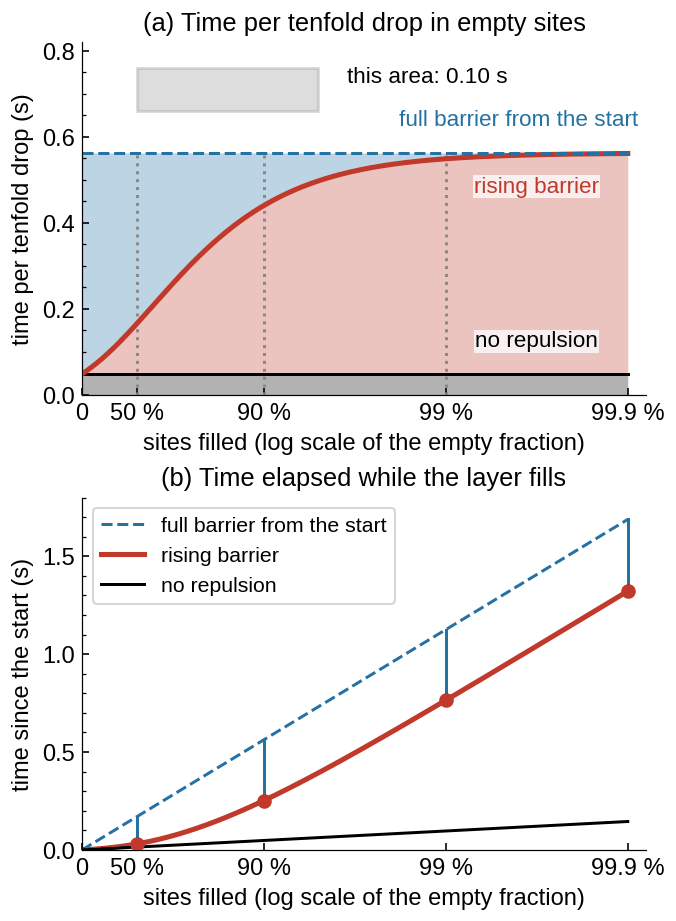

**Emre:** So molecules settle on a surface and repel, and the barrier to filling a site rises with the average coverage. By 99 %, red has practically met the dashed line in (a). The layer's easy start no longer counts.

**Leilani:** I see it still counting at 99.9 %. Follow the layer: empty, it starts at the no-repulsion pace, then slows as it fills.

**Emre:** Until it's as slow as if the full barrier had always been there.

**Leilani:** As slow, yes, but ahead. The blue area in (a) is time saved, and nearly all of it lies left of 99 %. Nothing later takes it back. Compare the last two vertical blue bars in (b).

**Emre:** The same length, as far as I can tell. All right, the lead survives. What is it worth in sites?

**Leilani:** Divide the last bar by the final pace, 0.56 s per tenfold drop. You get about two thirds of a tenfold drop. So at the same late moment, our layer has between four and five times fewer empty sites than one with the full barrier from the start.

**Emre:** Then, in this model with identical sites and no desorption, the final slope depends on the full-coverage barrier, and the lead on how the barrier rose.